\section{Cutoff error of a Gaussian product density on a plane-wave grid}

A plane-wave grid holds the Fourier components of a density up to a largest wave number. The components beyond it carry part of the Coulomb energy, and that part is lost. We derive the lost fraction for the product of two $s$-type Gaussians, invert it to find the cutoff that meets a given tolerance, and obtain from it a rule for distributing products over a set of grids.

\subsection{Premises and conventions}

We use Hartree atomic units: lengths are in bohr ($a_0$), energies in hartree ($E_{\mathrm h}$) and Gaussian exponents in $a_0^{-2}$. The Fourier transform and its inverse are
\begin{equation}
\tilde\rho(\mathbf G)=\int \rho(\mathbf r)\,e^{-i\mathbf G\cdot\mathbf r}\,d^3r,
\qquad
\rho(\mathbf r)=\int\frac{d^3G}{(2\pi)^3}\,\tilde\rho(\mathbf G)\,e^{i\mathbf G\cdot\mathbf r},
\label{eq:gc-ft}
\end{equation}
and $G=|\mathbf G|$. The derivation rests on four premises.

\begin{enumerate}
\item The density is the product $\rho=\phi_a\phi_b$ of two normalized $s$-type Gaussians with exponents $a,b>0$ and centres $\mathbf A$, $\mathbf B$:
\begin{equation}
\phi_a(\mathbf r)=\Bigl(\frac{2a}{\pi}\Bigr)^{3/4}e^{-a|\mathbf r-\mathbf A|^2},
\qquad
\phi_b(\mathbf r)=\Bigl(\frac{2b}{\pi}\Bigr)^{3/4}e^{-b|\mathbf r-\mathbf B|^2}.
\label{eq:gc-basis}
\end{equation}
\item Charges interact through the unscreened Coulomb kernel $1/r$.
\item The grid keeps the components with $G\le G_c$, at the values given by Eq.~\eqref{eq:gc-ft}, and sets all others to zero. Its cutoff energy is
\begin{equation}
E_{\mathrm{cut}}=\tfrac12 G_c^2 .
\label{eq:gc-ecut}
\end{equation}
This is the cutoff of the density, as distinct from that of an orbital. Expressed in rydberg, its numerical value is $G_c^2$.
\item The density is isolated, so that $\mathbf G$ is a continuous variable. This premise is replaced by a periodic cell in Section~\ref{sec:gc-cell}.
\end{enumerate}

The quantity to be represented is the Coulomb self-energy
\begin{equation}
U=\frac12\iint\frac{\rho(\mathbf r)\,\rho(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r' .
\label{eq:gc-U}
\end{equation}
Since both functions are real, the exchange integral of the pair is $(ab|ba)=2U$. Every relative error found for $U$ is therefore also the relative error of that integral.

\subsection{The product and its transform}

Define the total exponent and the weighted centre,
\begin{equation}
p=a+b,\qquad \mathbf P=\frac{a\mathbf A+b\mathbf B}{p}.
\end{equation}
The exponent of the product is quadratic in $\mathbf r$, and completing the square gives
\begin{align}
a|\mathbf r-\mathbf A|^2+b|\mathbf r-\mathbf B|^2
&=p\,r^2-2p\,\mathbf P\cdot\mathbf r+aA^2+bB^2 \nonumber\\
&=p\,|\mathbf r-\mathbf P|^2+\frac{ab}{p}\,|\mathbf A-\mathbf B|^2 .
\end{align}
The product is thus a single Gaussian centred at $\mathbf P$. Because $\int e^{-pr^2}d^3r=(\pi/p)^{3/2}$, it can be written as a unit charge distribution multiplied by the overlap $S=\int\rho\,d^3r$:
\begin{equation}
\rho(\mathbf r)=S\Bigl(\frac p\pi\Bigr)^{3/2}e^{-p|\mathbf r-\mathbf P|^2},
\qquad
S=\Bigl(\frac{2\sqrt{ab}}{p}\Bigr)^{3/2}\exp\Bigl(-\frac{ab}{p}\,|\mathbf A-\mathbf B|^2\Bigr).
\label{eq:gc-product}
\end{equation}

Shifting the origin to $\mathbf P$ in Eq.~\eqref{eq:gc-ft} produces the phase $e^{-i\mathbf G\cdot\mathbf P}$, and the remaining integral separates into three Cartesian factors of the form
\begin{equation}
I(k)=\int_{-\infty}^{\infty}e^{-pt^2}e^{-ikt}\,dt .
\end{equation}
Differentiating under the integral sign brings down $-it$. Since $t\,e^{-pt^2}$ is the derivative of $-e^{-pt^2}/(2p)$, one integration by parts gives $I'(k)=-kI(k)/(2p)$. With $I(0)=\sqrt{\pi/p}$ the solution is $I(k)=\sqrt{\pi/p}\,e^{-k^2/(4p)}$. The three prefactors cancel the normalization in Eq.~\eqref{eq:gc-product}, leaving
\begin{equation}
\tilde\rho(\mathbf G)=S\,e^{-i\mathbf G\cdot\mathbf P}\,e^{-G^2/(4p)},
\qquad
|\tilde\rho(\mathbf G)|^2=S^2e^{-G^2/(2p)} .
\label{eq:gc-rhoG}
\end{equation}

\subsection{Self-energy and lost fraction}

To transform the Coulomb kernel, insert a convergence factor $e^{-\kappa r}$ with $\kappa>0$ and integrate over angles:
\begin{equation}
\int\frac{e^{-\kappa r}}{r}\,e^{-i\mathbf G\cdot\mathbf r}\,d^3r
=\frac{4\pi}{G}\int_0^\infty e^{-\kappa r}\sin(Gr)\,dr
=\frac{4\pi}{G^2+\kappa^2}.
\end{equation}
The convolution theorem and Parseval's theorem turn Eq.~\eqref{eq:gc-U}, with this kernel, into a single integral over $\mathbf G$. In both representations the integrand is positive and increases as $\kappa$ decreases, so monotone convergence allows the limit $\kappa\to0$:
\begin{equation}
U=\frac12\int\frac{d^3G}{(2\pi)^3}\,\frac{4\pi}{G^2}\,|\tilde\rho(\mathbf G)|^2 .
\label{eq:gc-UG}
\end{equation}
By Eq.~\eqref{eq:gc-rhoG} the integrand is spherically symmetric. The volume element $4\pi G^2dG$ cancels the $G^{-2}$ of the kernel, and a one-dimensional Gaussian integral remains:
\begin{equation}
U=\frac{S^2}{\pi}\int_0^\infty e^{-G^2/(2p)}\,dG=S^2\sqrt{\frac{p}{2\pi}} .
\label{eq:gc-Uval}
\end{equation}

Equation~\eqref{eq:gc-UG} contains no terms that couple different wave vectors. The energy of the truncated density is therefore the same integral restricted to $G\le G_c$, and it lies below $U$ by
\begin{equation}
\Delta U=\frac{S^2}{\pi}\int_{G_c}^\infty e^{-G^2/(2p)}\,dG
=\frac{S^2\sqrt{2p}}{\pi}\int_{G_c/\sqrt{2p}}^\infty e^{-t^2}\,dt ,
\label{eq:gc-dU}
\end{equation}
where $t=G/\sqrt{2p}$. With the definition $\operatorname{erfc}x=(2/\sqrt\pi)\int_x^\infty e^{-t^2}dt$, division by Eq.~\eqref{eq:gc-Uval} gives the lost fraction
\begin{equation}
\boxed{\;f\equiv\frac{\Delta U}{U}
=\operatorname{erfc}\Bigl(\frac{G_c}{\sqrt{2p}}\Bigr)
=\operatorname{erfc}\sqrt{\frac{E_{\mathrm{cut}}}{p}}\;}
\label{eq:gc-f}
\end{equation}
The overlap has cancelled, and the centre $\mathbf P$ dropped out with the phase. The fraction is thus independent of the positions of the two functions and of how $p$ is divided between $a$ and $b$. With units restored, the ratio under the square root is $E_{\mathrm{cut}}/(\hbar^2p/m_e)$.

\subsection{Exponential bounds}

Put $x=\sqrt{E_{\mathrm{cut}}/p}>0$. The substitution $t=x+u$ extracts the exponential from the error function:
\begin{equation}
\operatorname{erfc}x=\frac{2}{\sqrt\pi}\,e^{-x^2}\int_0^\infty e^{-2xu}\,e^{-u^2}\,du .
\label{eq:gc-shift}
\end{equation}
Replacing $e^{-2xu}$ by $1$ increases the integral to $\sqrt\pi/2$, so that
\begin{equation}
f<e^{-E_{\mathrm{cut}}/p}.
\label{eq:gc-simple}
\end{equation}
For a two-sided bound, use $1-u^2<e^{-u^2}<1$ for $u>0$. The required integrals are $\int_0^\infty e^{-2xu}du=1/(2x)$ and $\int_0^\infty u^2e^{-2xu}du=1/(4x^3)$, and Eq.~\eqref{eq:gc-shift} yields
\begin{equation}
\Bigl(1-\frac{p}{2E_{\mathrm{cut}}}\Bigr)f_\infty<f<f_\infty,
\qquad
f_\infty=\sqrt{\frac{p}{\pi E_{\mathrm{cut}}}}\;e^{-E_{\mathrm{cut}}/p}.
\label{eq:gc-two}
\end{equation}
Hence $f/f_\infty\to1$ as $E_{\mathrm{cut}}/p\to\infty$. The bare exponential of Eq.~\eqref{eq:gc-simple} gives the rate of decay, but exceeds $f$ by a factor larger than $\sqrt{\pi E_{\mathrm{cut}}/p}$.

\subsection{The cutoff for a given tolerance}

Require $f\le\epsilon$ with $0<\epsilon<1$. On $x\ge0$ the function $\operatorname{erfc}x$ falls strictly from $1$ to $0$, so the equation $\operatorname{erfc}x_\epsilon=\epsilon$ has a unique positive root. By Eq.~\eqref{eq:gc-f} the requirement is equivalent to
\begin{equation}
\boxed{\;E_{\mathrm{cut}}\ge p\,E_{\mathrm{rel}},\qquad E_{\mathrm{rel}}=x_\epsilon^2\;}
\label{eq:gc-linear}
\end{equation}
The relative cutoff $E_{\mathrm{rel}}$ is the cutoff needed by a product of unit exponent, and it is fixed by the tolerance. The required cutoff is proportional to $p$, and the required $G_c$ to $\sqrt p$. No large-$x$ expansion enters this proportionality.

To find how $E_{\mathrm{rel}}$ depends on the tolerance, let $\Lambda=\ln(1/\epsilon)$. Equation~\eqref{eq:gc-simple} shows that $E_{\mathrm{rel}}<\Lambda$, so the choice $E_{\mathrm{cut}}=p\Lambda$ is sufficient. Writing $f=\theta f_\infty$ at $E_{\mathrm{cut}}=pE_{\mathrm{rel}}$ and taking logarithms gives
\begin{equation}
E_{\mathrm{rel}}=\Lambda-\tfrac12\ln(\pi E_{\mathrm{rel}})+\ln\theta .
\end{equation}
As $\epsilon\to0$, $E_{\mathrm{rel}}$ grows without bound and $\theta\to1$ by Eq.~\eqref{eq:gc-two}. It follows that $E_{\mathrm{rel}}/\Lambda\to1$, so $E_{\mathrm{rel}}$ may be replaced by $\Lambda$ inside the logarithm with an error that tends to zero:
\begin{equation}
E_{\mathrm{rel}}=\Lambda-\tfrac12\ln(\pi\Lambda)+o(1).
\label{eq:gc-asym}
\end{equation}
If the tolerance is instead an absolute one, $\Delta U\le\delta$ with $\delta<U$, set $\epsilon=\delta/U$. The cutoff $E_{\mathrm{cut}}=p\ln(U/\delta)$ is then sufficient, and the overlap enters it through the logarithm.

\subsection{A periodic cell}
\label{sec:gc-cell}

Now repeat the density \eqref{eq:gc-product} on a lattice with cell volume $\Omega$. The Fourier coefficients of the periodic density are $\tilde\rho(\mathbf G)/\Omega$ at the reciprocal lattice vectors, and a uniform compensating background removes the term $\mathbf G=0$. The energy per cell is $(2\pi/\Omega)\sum_{\mathbf G\ne0}|\tilde\rho(\mathbf G)|^2/G^2$, of which the cutoff discards
\begin{equation}
\Delta U_\Omega=\frac{2\pi S^2}{\Omega}\sum_{G>G_c}g(G),
\qquad
g(u)=\frac{e^{-u^2/(2p)}}{u^2}.
\label{eq:gc-sum}
\end{equation}

Surround each reciprocal lattice vector by a copy of the first Brillouin zone, of volume $(2\pi)^3/\Omega$, and let $d$ be the greatest distance from the centre of a zone to its boundary. Each term of Eq.~\eqref{eq:gc-sum} equals $S^2/(4\pi^2)$ times the integral of the constant $g(G)$ over its zone. For a point $\mathbf q$ of that zone, $q-d\le G\le q+d$. If $G_c>2d$, then $q-d$ is positive in every discarded zone, and because $g$ decreases,
\begin{equation}
g(q+d)\le g(G)\le g(q-d).
\end{equation}
The discarded zones cover the region $q>G_c+d$ and lie within the region $q>G_c-d$. Integrating the lower bound over the first region and the upper bound over the second, with $u=q+d$ and $u=q-d$ respectively, gives
\begin{equation}
\frac{S^2}{\pi}\int_{G_c+2d}^\infty\Bigl(1-\frac du\Bigr)^2e^{-u^2/(2p)}\,du
\le\Delta U_\Omega\le
\frac{S^2}{\pi}\int_{G_c-2d}^\infty\Bigl(1+\frac du\Bigr)^2e^{-u^2/(2p)}\,du .
\end{equation}
The squared factor on the left is smallest, and that on the right largest, at the lower limit of integration. Replacing each by that value leaves integrals of the form \eqref{eq:gc-dU}. Relative to the isolated self-energy $U$, therefore,
\begin{equation}
\Bigl(\frac{G_c+d}{G_c+2d}\Bigr)^2\operatorname{erfc}\frac{G_c+2d}{\sqrt{2p}}
\le\frac{\Delta U_\Omega}{U}\le
\Bigl(\frac{G_c-d}{G_c-2d}\Bigr)^2\operatorname{erfc}\frac{G_c-2d}{\sqrt{2p}} .
\label{eq:gc-cellbound}
\end{equation}
For a cubic cell of edge $L$, $d=\sqrt3\,\pi/L$. As the cell grows at fixed $p$ and $G_c$, both bounds tend to Eq.~\eqref{eq:gc-f}, which is thus the large-cell limit of the lattice sum.

\subsection{The multigrid rule}

A cubic real-space grid of spacing $h$ carries wave vectors whose Cartesian components reach $\pi/h$ in magnitude. The largest spacing that accommodates the cutoff sphere is
\begin{equation}
h=\frac{\pi}{G_c}=\frac{\pi}{\sqrt{2E_{\mathrm{cut}}}} .
\label{eq:gc-h}
\end{equation}
Take $n$ grids with cutoffs $E_l=E_1/\lambda^{l-1}$, where $l=1,\dots,n$ and $\lambda>1$, and let the finest satisfy $E_1\ge pE_{\mathrm{rel}}$ for the largest exponent present. Equation~\eqref{eq:gc-linear} then gives the multigrid rule of the Gaussian and plane waves (GPW) method: assign each product to the coarsest grid for which
\begin{equation}
E_l\ge p\,E_{\mathrm{rel}} .
\label{eq:gc-rule}
\end{equation}
Under the four premises, every product then loses at most the fraction $\epsilon$ of its self-energy.

The rule also limits the number of points that a product occupies. The density falls to a fraction $\tau$ of its peak at the radius $r_\tau=\sqrt{\ln(1/\tau)/p}$. By Eq.~\eqref{eq:gc-h}, the volume of that sphere, counted in cells of grid $l$ with spacing $h_l$, is
\begin{equation}
N=\frac{4\pi}{3}\Bigl(\frac{r_\tau}{h_l}\Bigr)^3
=\frac{4}{3\pi^2}\Bigl(\frac{2E_l}{p}\,\ln\frac1\tau\Bigr)^{3/2}.
\label{eq:gc-N}
\end{equation}
On a single fixed grid, $N$ grows as $p^{-3/2}$ when the product becomes more diffuse. A product assigned to a level $l<n$, however, has failed the test on the next coarser grid, so $E_{\mathrm{rel}}\le E_l/p<\lambda E_{\mathrm{rel}}$. Its $N$ lies between two limits that are independent of $p$ and differ by the factor $\lambda^{3/2}$.

\subsection{Illustration: a diffuse silicon function}

Take a diffuse $s$ function on a Si atom with exponent $a=0.06\,a_0^{-2}$, and a tolerance $\epsilon=1 \times 10^{-8}$. The product of the function with itself has $S=1$ and $p=0.12\,a_0^{-2}$. Its self-energy, from Eq.~\eqref{eq:gc-Uval}, is $U=0.138\,E_{\mathrm h}$, or $3.76$~eV.

The root of $\operatorname{erfc}x_\epsilon=\epsilon$ is $x_\epsilon=4.052$, so $E_{\mathrm{rel}}=16.42\,E_{\mathrm h}a_0^2$; the first two terms of Eq.~\eqref{eq:gc-asym} give $16.39\,E_{\mathrm h}a_0^2$. The least cutoff that meets the tolerance is
\begin{equation}
E_{\mathrm{cut}}=1.97\,E_{\mathrm h}=3.94\ \mathrm{Ry}=53.6\ \mathrm{eV},
\end{equation}
corresponding to $G_c=1.99\,a_0^{-1}$ and a spacing $h=1.58\,a_0$. At this cutoff Eq.~\eqref{eq:gc-two} brackets the lost fraction between $9.98 \times 10^{-9}$ and $1.03 \times 10^{-8}$. The bare exponential is $7.39 \times 10^{-8}$, too large by a factor of $7.39$, and the sufficient cutoff $p\Lambda$ derived from it is $2.21\,E_{\mathrm h}$. In a cubic cell of assumed edge $L=16\,a_0$, direct summation of Eq.~\eqref{eq:gc-sum} at the same $G_c$ gives $\Delta U_\Omega/U=1.57 \times 10^{-8}$. This lies within the bounds \eqref{eq:gc-cellbound} and above the large-cell value $\epsilon$.

Compared with the exact lost fraction of the isolated density, Eq.~\eqref{eq:gc-f}, the bare exponential stays too high at every cutoff, whereas the two bounds of Eq.~\eqref{eq:gc-two} close in on $f$ once $E_{\mathrm{cut}}$ is several times $p$. The figure shows all four against $E_{\mathrm{cut}}$ at fixed $p=0.12\,a_0^{-2}$. Because the decay is so steep, the overestimate costs little in cutoff: the exact curve reaches $\epsilon=1 \times 10^{-8}$ at $pE_{\mathrm{rel}}=1.97\,E_{\mathrm h}$, and the bare exponential at $p\Lambda=2.21\,E_{\mathrm h}$.

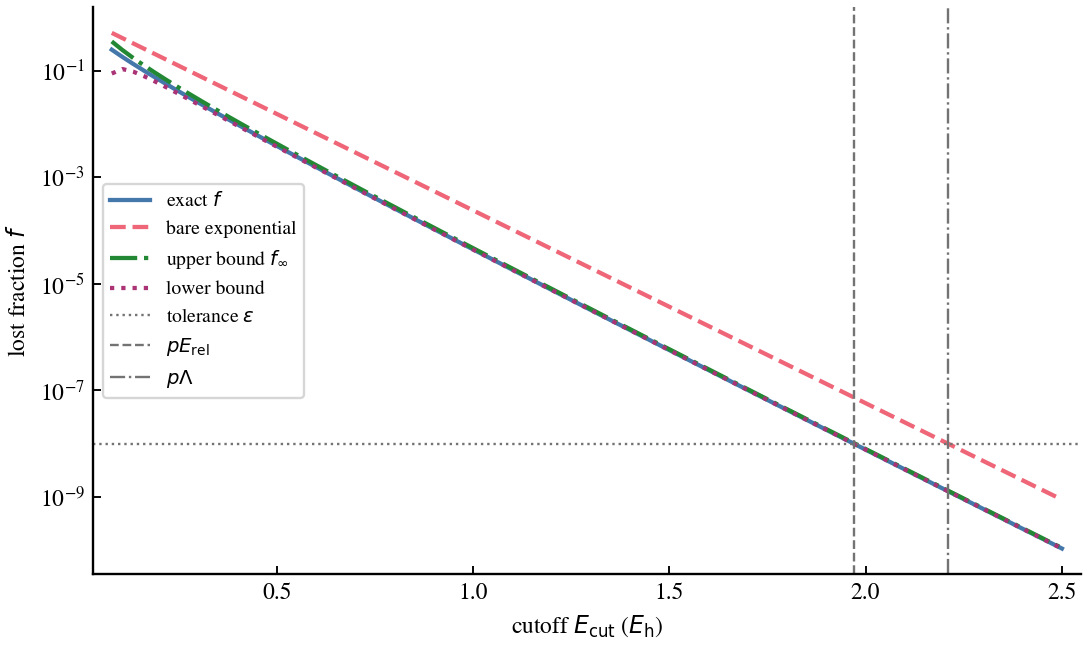

To apply the multigrid rule, add two model functions on the same atom with assumed exponents $0.4\,a_0^{-2}$ and $1.5\,a_0^{-2}$. Assume three grids with $E_1=27\,E_{\mathrm h}$ and $\lambda=3$. The products of the diffuse function with itself and with these two partners are assigned as follows, with $f$ evaluated on the assigned grid.
\begin{center}
\begin{tabular}{cccccc}
\hline
$b\ (a_0^{-2})$ & $p\ (a_0^{-2})$ & $U\ (E_{\mathrm h})$ & $pE_{\mathrm{rel}}\ (E_{\mathrm h})$ & $E_l\ (E_{\mathrm h})$ & $f$\\
\hline
$0.06$ & $0.12$ & $0.138$ & $1.97$ & $3.0$ & $1.5 \times 10^{-12}$\\
$0.4$ & $0.46$ & $0.0827$ & $7.55$ & $9.0$ & $4.0 \times 10^{-10}$\\
$1.5$ & $1.56$ & $0.0283$ & $25.6$ & $27.0$ & $4.0 \times 10^{-9}$\\
\hline
\end{tabular}
\end{center}
All three fractions are below $\epsilon$. The product with the tightest partner needs the finest grid, although it contains the diffuse function, because the sum of the exponents sets the cutoff. The square of the diffuse function goes to the coarsest grid. For $\tau=1 \times 10^{-8}$, Eq.~\eqref{eq:gc-N} shows that it occupies $3800$ cells there, against $1.0 \times 10^{5}$ on the finest grid, a reduction by a factor of $27$.